\section*{Facet survival and V-groove closure in crystallographic dry etching}

A trench floor that etches at the normal rate $R_f$ is consumed by corner facets of inclination $\varphi$ and normal rate $R_c$ if and only if $R_c<R_f\cos\varphi$. On this page we derive that condition from the premises below, distinguish it from the condition for the facet itself to lengthen, and find the time and depth at which two facets close the floor into a V-groove. We then evaluate the results for a model of a germanium (100) floor with $\{111\}$ facets in a halogen plasma.

\subsection*{Conventions and premises}

We work in the cross-section of the trench. The coordinate $x$ runs across the trench from its midplane, and $y$ is the depth, measured downward from the underside of the mask. Unit normals point from the gas into the solid. A face inclined by $\theta$ to the horizontal, on the side $x\ge 0$, has the normal
\begin{equation}
\mathbf{m}(\theta)=(\sin\theta,\ \cos\theta).
\label{eq:normal}
\end{equation}
A normal rate is the thickness of solid removed per unit time, measured along $\mathbf{m}$. The results hold under five premises.

\begin{enumerate}
\item The trench is straight, infinitely long and mirror-symmetric about $x=0$, so the half $x\ge 0$ determines the profile. The mask does not erode.
\item The profile is built from three orientations: a floor ($\theta=0$), a facet ($\theta=\varphi$, with $0<\varphi<\pi/2$) and a vertical wall ($\theta=\pi/2$).
\item Each face moves parallel to itself, at the normal rate $R_f>0$ for the floor, $R_c\ge 0$ for the facet and $R_s\ge 0$ for the wall. These are net rates that include the effect of any passivating layer, and they do not depend on position, time or the size of the face. A fully passivated wall has $R_s=0$.
\item The cavity is convex. It consists of the points below the mask that lie on the gas side of all three moving lines. A face is present whenever its line bounds this region over a positive length, with no nucleation delay.
\item At $t=0$ the floor has the full width $w>0$ and the depth $h_0$, and each facet has the length $L_0\ge 0$. For $L_0=0$ the facet line passes through the sharp corner between floor and wall. The wall keeps a positive height during the time considered.
\end{enumerate}

\subsection*{The three moving lines}

A line with unit normal $\mathbf{m}$ is the set of points $\mathbf{r}$ with $\mathbf{m}\cdot\mathbf{r}=p$. Displacing every point by $R\,dt$ along $\mathbf{m}$ raises $p$ by $R\,dt$, because $\mathbf{m}\cdot\mathbf{m}=1$. With constant rates, each $p$ is therefore linear in time. By premise 4 and Eq.~\eqref{eq:normal}, the half cavity is the part of the quadrant $x\ge0$, $y\ge0$ in which
\begin{equation}
y\le p_f,\qquad x\sin\varphi+y\cos\varphi\le p_c,\qquad x\le p_s .
\label{eq:cavity}
\end{equation}
At $t=0$ the floor and the facet both pass through the point $(w/2,\,h_0)$. The wall stands farther out by the horizontal extent $L_0\cos\varphi$ of the facet. These initial positions give
\begin{align}
p_f(t)&=h_0+R_f t, \label{eq:pf}\\
p_c(t)&=\frac{w}{2}\sin\varphi+h_0\cos\varphi+R_c t, \label{eq:pc}\\
p_s(t)&=\frac{w}{2}+L_0\cos\varphi+R_s t. \label{eq:ps}
\end{align}
A corner lies on two of these lines at once, so its motion follows from their two rates.

\subsection*{Motion of the floor corner}

Let $F=(x_F,y_F)$ be the corner between floor and facet. It lies on the floor, so $y_F=p_f$. It also lies on the facet, so $x_F\sin\varphi+p_f\cos\varphi=p_c$. We solve for $x_F$ and insert Eqs.~\eqref{eq:pf} and \eqref{eq:pc}, whereupon the terms in $h_0$ cancel:
\begin{equation}
x_F=\frac{p_c-p_f\cos\varphi}{\sin\varphi}=\frac{w}{2}-ut,
\qquad
u=\frac{R_f\cos\varphi-R_c}{\sin\varphi}.
\label{eq:xF}
\end{equation}
Here $u$ is the horizontal velocity of the corner, counted positive toward the midplane. The mirror-image corner moves in the same way from the other side. As long as floor and facets are both present, the floor width is
\begin{equation}
b(t)=2x_F=w-2ut .
\label{eq:b}
\end{equation}
Since $\sin\varphi>0$, the sign of $u$ is that of its numerator. The facet thus advances into the floor if and only if
\begin{equation}
\boxed{R_c<R_f\cos\varphi .}
\label{eq:criterion}
\end{equation}

The factor $\cos\varphi$ comes from comparing the two faces along the same direction. At a fixed $x$ the facet lies at the depth $y=(p_c-x\sin\varphi)/\cos\varphi$, so it descends at the speed $R_c/\cos\varphi$, while the floor descends at $R_f$. We define the ratio of these two vertical speeds,
\begin{equation}
\rho=\frac{R_c}{R_f\cos\varphi},
\qquad\text{so that}\qquad
u=R_f(1-\rho)\cot\varphi .
\label{eq:rho}
\end{equation}
Condition \eqref{eq:criterion} then reads $\rho<1$. A facet with $R_f\cos\varphi<R_c<R_f$ etches more slowly than the floor along its normal, yet it descends faster and its corner retreats from the midplane. A rate law $R(\theta)=R_f\cos\theta$, which removes the same volume per unit of horizontally projected area from every face, gives $\rho=1$ and leaves the floor width unchanged.

\subsection*{Survival of the facet}

The length of the facet depends on both of its ends. Let $U=(x_U,y_U)$ be the upper end, where the facet meets the wall. There $x_U=p_s$ and $p_s\sin\varphi+y_U\cos\varphi=p_c$. With Eqs.~\eqref{eq:pc} and \eqref{eq:ps},
\begin{equation}
y_U=\frac{p_c-p_s\sin\varphi}{\cos\varphi}
=h_0-L_0\sin\varphi+\frac{R_c-R_s\sin\varphi}{\cos\varphi}\,t .
\label{eq:yU}
\end{equation}
This is the height of the wall, which premise 5 requires to be positive. The requirement is met for all $t$ if $h_0>L_0\sin\varphi$ and $R_c\ge R_s\sin\varphi$.

A facet of length $L$ has the horizontal extent $L\cos\varphi=x_U-x_F$. Inserting $x_U=p_s$ and the first form of Eq.~\eqref{eq:xF} gives
\begin{equation}
L=\frac{p_s\sin\varphi+p_f\cos\varphi-p_c}{\sin\varphi\cos\varphi}.
\label{eq:Lp}
\end{equation}
The numerator is the distance by which the point $(p_s,p_f)$, where floor and wall would meet, lies beyond the facet line. If it is positive, the facet line cuts that corner off. If it is negative, the line misses the cavity and there is no facet. Substituting Eqs.~\eqref{eq:pf}--\eqref{eq:ps}, we obtain
\begin{equation}
L(t)=L_0+\frac{R_f\cos\varphi+R_s\sin\varphi-R_c}{\sin\varphi\cos\varphi}\,t .
\label{eq:L}
\end{equation}
While the floor exists, the facet therefore lengthens, or emerges from a sharp corner, if and only if
\begin{equation}
R_c<R_f\cos\varphi+R_s\sin\varphi .
\label{eq:survival}
\end{equation}
Conditions \eqref{eq:criterion} and \eqref{eq:survival} divide the facet rates into three regimes.

\begin{itemize}
\item For $R_c<R_f\cos\varphi$ both conditions hold, because $R_s\ge0$. The facet lengthens and the floor narrows.
\item For $R_f\cos\varphi<R_c<R_f\cos\varphi+R_s\sin\varphi$ the facet lengthens and the floor widens. The receding wall uncovers the facet faster than the floor takes it away.
\item For $R_c>R_f\cos\varphi+R_s\sin\varphi$ no facet emerges from a sharp corner, and an existing facet shrinks while the floor widens.
\end{itemize}

In the third regime, setting $L=0$ in Eq.~\eqref{eq:L} gives the lifetime of the facet,
\begin{equation}
t_v=\frac{L_0\sin\varphi\cos\varphi}{R_c-R_f\cos\varphi-R_s\sin\varphi}.
\label{eq:tv}
\end{equation}
Afterwards the numerator of Eq.~\eqref{eq:Lp} stays negative, the floor meets the wall directly, and its width $2p_s$ does not decrease. On the boundary between the first two regimes the floor width is constant, and on the boundary between the last two the facet length is constant.

For a fully passivated wall the middle regime is empty. With $R_s=0$, the single inequality \eqref{eq:criterion} decides both whether the facet grows and whether the floor narrows.

\subsection*{Closure of the floor}

The floor narrows in the first regime and in no other, so we now take $\rho<1$. The facet lengthens throughout, and Eq.~\eqref{eq:b} applies until the two floor corners meet on the midplane. Setting $b=0$ gives $t=w/(2u)$, and with Eq.~\eqref{eq:xF} the closure time is
\begin{equation}
\boxed{t_c=\frac{w\sin\varphi}{2\,(R_f\cos\varphi-R_c)}}
=\frac{w\tan\varphi}{2R_f(1-\rho)} .
\label{eq:tc}
\end{equation}
It contains neither $R_s$ nor $L_0$ nor $h_0$: the wall does not enter the position of $F$, and the initial depth cancelled in Eq.~\eqref{eq:xF}. Up to this time the floor has descended at $R_f$, so the depth gained at closure is
\begin{equation}
D_c=R_f t_c=\frac{w\tan\varphi}{2(1-\rho)} .
\label{eq:Dc}
\end{equation}
The ratio $D_c/w$ is fixed by $\varphi$ and $\rho$. It takes its smallest value, $\tfrac12\tan\varphi$, for a facet that does not etch, and it diverges as $\rho$ approaches 1 from below. Multiplying all rates by a common factor divides $t_c$ by that factor and leaves $D_c$ unchanged.

We can also ask which facet rate keeps the floor open down to a prescribed depth gain $D$. The floor reaches that depth at $t=D/R_f$, when Eqs.~\eqref{eq:b} and \eqref{eq:rho} give it the width $w-2(1-\rho)D\cot\varphi$. This width is positive if and only if
\begin{equation}
\rho>1-\frac{w\tan\varphi}{2D}.
\label{eq:open}
\end{equation}

\subsection*{The groove after closure}

The deepest point of the cavity lies on $x=0$, where Eq.~\eqref{eq:cavity} requires both $y\le p_f$ and $y\le p_c/\cos\varphi$. Subtracting $h_0$ from the smaller bound gives the depth gained at any time:
\begin{equation}
D(t)=\min\left\{R_f t,\ \ \frac{w}{2}\tan\varphi+\rho R_f t\right\}.
\label{eq:D}
\end{equation}
The two expressions are equal at the time \eqref{eq:tc}. The second has the smaller slope, so it remains the smaller one for all $t>t_c$, and the floor does not reopen. At closure the speed of the deepest point drops from $R_f$ to the apex speed
\begin{equation}
v_a=\rho R_f=\frac{R_c}{\cos\varphi}.
\label{eq:va}
\end{equation}
For $R_s=0$, Eq.~\eqref{eq:yU} shows that the upper ends of the facets descend at this same speed. The V then moves downward without changing its shape.

Now let trenches of different initial floor widths be etched for the same time $T$. By Eq.~\eqref{eq:b}, those narrower than
\begin{equation}
w^{*}=2uT
\label{eq:wstar}
\end{equation}
have closed. According to Eq.~\eqref{eq:D}, their depth gain rises linearly with $w$, with the slope $\tfrac12\tan\varphi$, while all wider trenches have gained $R_fT$. Facet closure thus makes the etched depth depend on the feature width, although none of the three rates depends on it.

\subsection*{Rate of removal of solid}

For this section we take a fully passivated wall and a sharp initial corner, $R_s=0$ and $L_0=0$. Before closure, the full cross-section is a rectangle of width $w$ and depth $p_f$, less two right triangles with the legs $ut$ and $ut\tan\varphi$. Its area is
\begin{equation}
A(t)=w\,(h_0+R_f t)-u^2t^2\tan\varphi .
\label{eq:A}
\end{equation}
The volume removed per unit time and unit trench length is $Q=dA/dt=wR_f-2u^2t\tan\varphi$. We replace one factor $2u$ by $w/t_c$ and the remaining $u\tan\varphi$ by $R_f(1-\rho)$. After closure, a V of width $w$ descends rigidly at $v_a$ and sweeps out the area $wv_a$ per unit time. Together these give
\begin{equation}
Q(t)=
\begin{cases}
wR_f\left[1-(1-\rho)\,t/t_c\right], & 0\le t\le t_c,\\[2pt]
\rho\,wR_f, & t\ge t_c .
\end{cases}
\label{eq:Q}
\end{equation}
The removal rate is continuous: it falls linearly and then stays constant. For identical trenches, a signal proportional to $Q$ has a kink at $t_c$, and the ratio of its final to its initial value is $\rho$.

\subsection*{When three orientations suffice}

Within the range $0<\theta<\pi/2$, premise 2 can be expressed as a condition on the rates of the other orientations. Still with $\rho<1$, we add to Eq.~\eqref{eq:cavity} a line of inclination $\theta$ and normal rate $R(\theta)$ that touches the initial cavity at a corner. The point of the cavity farthest along $\mathbf{m}(\theta)$ is $F$ for $0<\theta<\varphi$ and $U$ for $\varphi<\theta<\pi/2$. The added line cuts nothing off if it moves along its normal at least as fast as that corner does, that is, if $R(\theta)\ge\mathbf{m}(\theta)\cdot\mathbf{v}$, with $\mathbf{v}$ the corner velocity. Equations~\eqref{eq:xF} and \eqref{eq:yU} give
\begin{equation}
\mathbf{v}_F=(-u,\ R_f),\qquad
\mathbf{v}_U=\left(R_s,\ \frac{R_c-R_s\sin\varphi}{\cos\varphi}\right).
\end{equation}
Forming the scalar products and using the subtraction formula for the sine, we find
\begin{align}
R(\theta)&\ge\frac{R_f\sin(\varphi-\theta)+R_c\sin\theta}{\sin\varphi},
&&0<\theta<\varphi, \label{eq:low}\\
R(\theta)&\ge\frac{R_c\cos\theta+R_s\sin(\theta-\varphi)}{\cos\varphi},
&&\varphi<\theta<\frac{\pi}{2}. \label{eq:high}
\end{align}
After closure, $U$ keeps its velocity and the apex replaces $F$. The apex advances along $\mathbf{m}(\theta)$ at $v_a\cos\theta$, which is less than the right side of Eq.~\eqref{eq:low} by the positive amount $u\sin(\varphi-\theta)/\cos\varphi$. Any rate law that obeys Eqs.~\eqref{eq:low} and \eqref{eq:high} therefore adds no further face with $0<\theta<\pi/2$, either before or after closure.

\subsection*{Illustration: a germanium (100) floor with $\{111\}$ facets}

We take germanium in its cubic diamond structure, with $y$ along $[100]$, $x$ along $[011]$ and the trench along $[01\bar{1}]$. The planes $(111)$ and $(1\bar{1}\bar{1})$ contain the trench axis and form a mirror pair of facets. In a cubic lattice the normal of $(hkl)$ is parallel to $[hkl]$, so the scalar product of the unit vectors along $[100]$ and $[111]$ gives
\begin{equation}
\cos\varphi=\frac{1}{\sqrt3},\qquad \sin\varphi=\sqrt{\frac23},\qquad \tan\varphi=\sqrt2 ,
\end{equation}
or $\varphi={}$54.7$^\circ$. The closure condition \eqref{eq:criterion} and the closure time \eqref{eq:tc} become
\begin{equation}
\rho=\frac{\sqrt3\,R_c}{R_f}<1,\qquad
t_c=\frac{w}{\sqrt2\,\bigl(R_f-\sqrt3\,R_c\bigr)} .
\label{eq:cubic}
\end{equation}
The floor closes if the $\{111\}$ rate is below 0.577 times the (100) rate.

We represent the halogen plasma by assumed model rates, $R_f={}$2 nm/s and $R_c={}$0.5 nm/s, and assume a fully passivated wall, $R_s=0$. The numbers that follow belong to this model and are not measured properties of germanium. The trench starts with sharp corners, a width $w={}$100 nm and a depth $h_0={}$20 nm, and it is etched for $T={}$120 s. With $R_s=0$ and $L_0=0$, Eq.~\eqref{eq:yU} keeps the wall height positive, as premise 5 requires.

The rates give $\rho={}$0.433, which is less than 1, so the facets emerge and advance into the floor. Each floor corner moves inward at $u={}$0.802 nm/s. The floor closes at $t_c={}$62.4 s, before the etch ends, after a depth gain of $D_c={}$125 nm. Each facet is then 86.6 nm long. From that moment the apex descends at $v_a={}$0.866 nm/s. The removal rate per unit trench length falls from 200 nm$^2$/s at the start to 86.6 nm$^2$/s at closure and stays there.

At the end of the etch, Eq.~\eqref{eq:D} gives a depth gain of 175 nm. Trenches wider than $w^{*}={}$192 nm still have a flat floor and have gained 240 nm, so the V-groove lags behind them by 65.4 nm. By Eq.~\eqref{eq:open}, the 100 nm trench would keep a flat floor over that full depth for $\rho>{}$0.705, which at the same floor rate requires a $\{111\}$ rate above 0.814 nm/s.

Narrow trenches that have closed are compared with wide ones that keep a flat floor in the plot of the depth gain against $w$, at fixed $T={}$120 s and $R_f={}$2 nm/s, for the model rate $R_c={}$0.5 nm/s, for twice that rate and for a facet that does not etch. Each curve rises with the same slope $\tfrac12\tan\varphi$ up to its own $w^{*}$ and then stays at $R_fT={}$240 nm. A faster facet moves this kink to smaller widths and reduces the lag of the closed trenches.

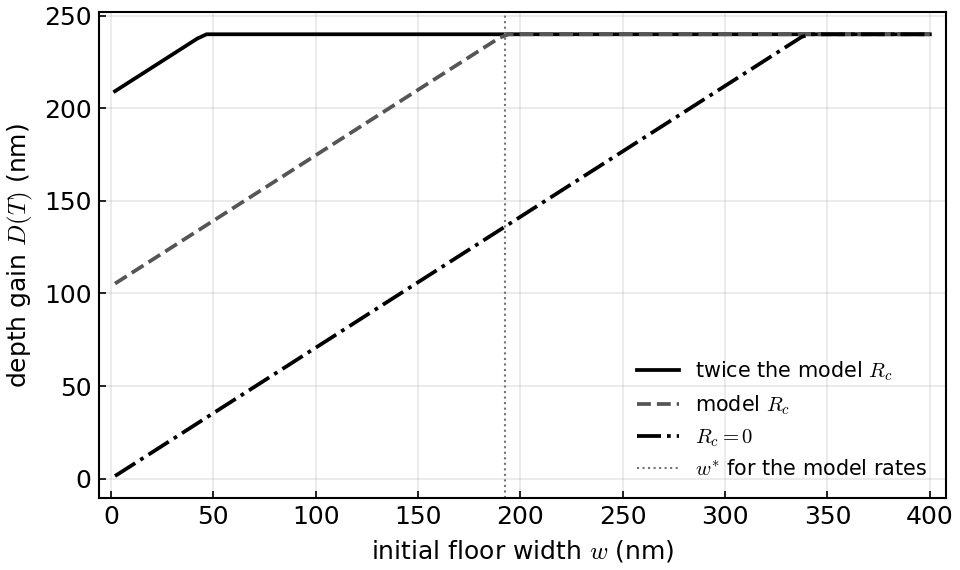

